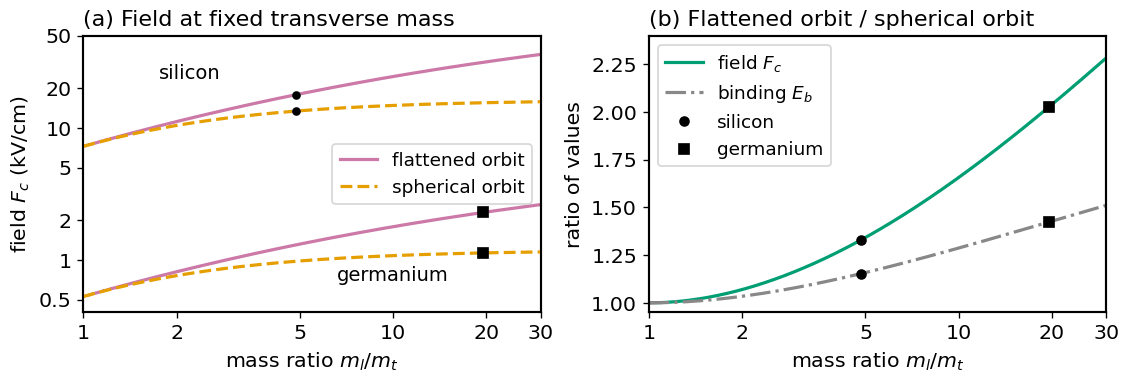

# Plan: one set of donor calculations for many crystals

The curves in panel (a) give the field $F_c$ at which the top of the barrier around a shallow donor comes down to the electron's level. They come from a one-valley effective-mass model with a variational orbit, and the level is held at its zero-field energy. The next calculation should let the level move, with the field either along the valley axis or across it. The figure shows how few runs this needs.

## Why two crystals need only one calculation

Measure the vertical distance between the two solid curves in panel (a), first at the left edge and then at the right. It is the same, so on this logarithmic axis the curves differ only by a constant factor. The reason is

$$F_c=\frac{E_b^2}{4ke},\qquad E_b\propto\frac{m_t}{\varepsilon_r^2}\,g\!\left(\frac{m_l}{m_t}\right),\qquad k\propto\frac{1}{\varepsilon_r}.$$

Here $E_b$ is the binding energy, $-k/r$ the screened attraction, $e$ the elementary charge, $\varepsilon_r$ the permittivity, and $m_t$ and $m_l$ the masses across and along the valley axis. The function $g$ is common to all hosts, so

$$F_c\propto\frac{m_t^2}{\varepsilon_r^3}\,g^2 .$$

A moving level keeps this structure. In scaled units the Hamiltonian contains only the mass ratio and the scaled field vector. The result to store is therefore $s$, the crossing field with a moving level divided by $F_c$. One table of $s$, with a column for each field direction, serves every host in this model.

## The runs

Use mass ratios 1, 1.2, 1.44, 10 and the two marked ones. Near the crossing the electron can tunnel out, so compute a decaying state by complex rotation of the coordinates and take the real part of its energy as the level.

- **Ratio 1** is the benchmark. Direction cannot matter here, and the known answer is $s=1.045$.
- **Ratios 1.2 and 1.44** test how the direction dependence begins. In panel (b) the teal curve leaves 1 with zero slope. A small anisotropy changes the binding to first order only through the average inverse mass, which the spherical orbit already contains. The response to a field has a direction, so a first-order difference between the two values of $s$ is allowed. The logarithm of 1.44 is twice that of 1.2: a linear difference would roughly double between these runs, a quadratic one roughly quadruple.
- **The marked ratios** show whether the correction matters in silicon and germanium. For each run, calculate $F_c$ from the zero-field energy in the same basis. The variational orbit underbinds germanium by about 0.6%, and since $F_c$ depends on $E_b^2$, dividing by the plotted field would add a false shift of about 1.2%.

If both directions give an $s$ within a few percent of 1, the solid curves can be used as they stand. If the two values separate clearly, each solid curve must be replaced by two.

## Apply it to a new host

Take an invented crystal with $m_t=0.10$, $m_l=1.0$ (in free-electron masses) and $\varepsilon_r=14$. Its mass ratio is 10. Read the solid silicon curve there and multiply by

$$\left(\frac{0.10}{0.19}\right)^2\left(\frac{11.7}{14}\right)^3\approx0.16 .$$

Then start again from the solid germanium curve, with the factor

$$\left(\frac{0.10}{0.082}\right)^2\left(\frac{16}{14}\right)^3\approx2.2 .$$

The two products should agree within your reading error. Dividing either by the teal value at ratio 10 in panel (b) gives what a spherical orbit would have predicted.

Once the runs are finished, multiply your field by the $s$ for ratio 10 and the chosen direction. The result will locate the crossing for an ideal donor. It will not be a sharp ionization threshold, because tunnelling begins at lower fields. For a real donor bound more deeply by its core, $E_b$ no longer follows the common function $g$, and its actual value must go into $E_b^2/(4ke)$ instead.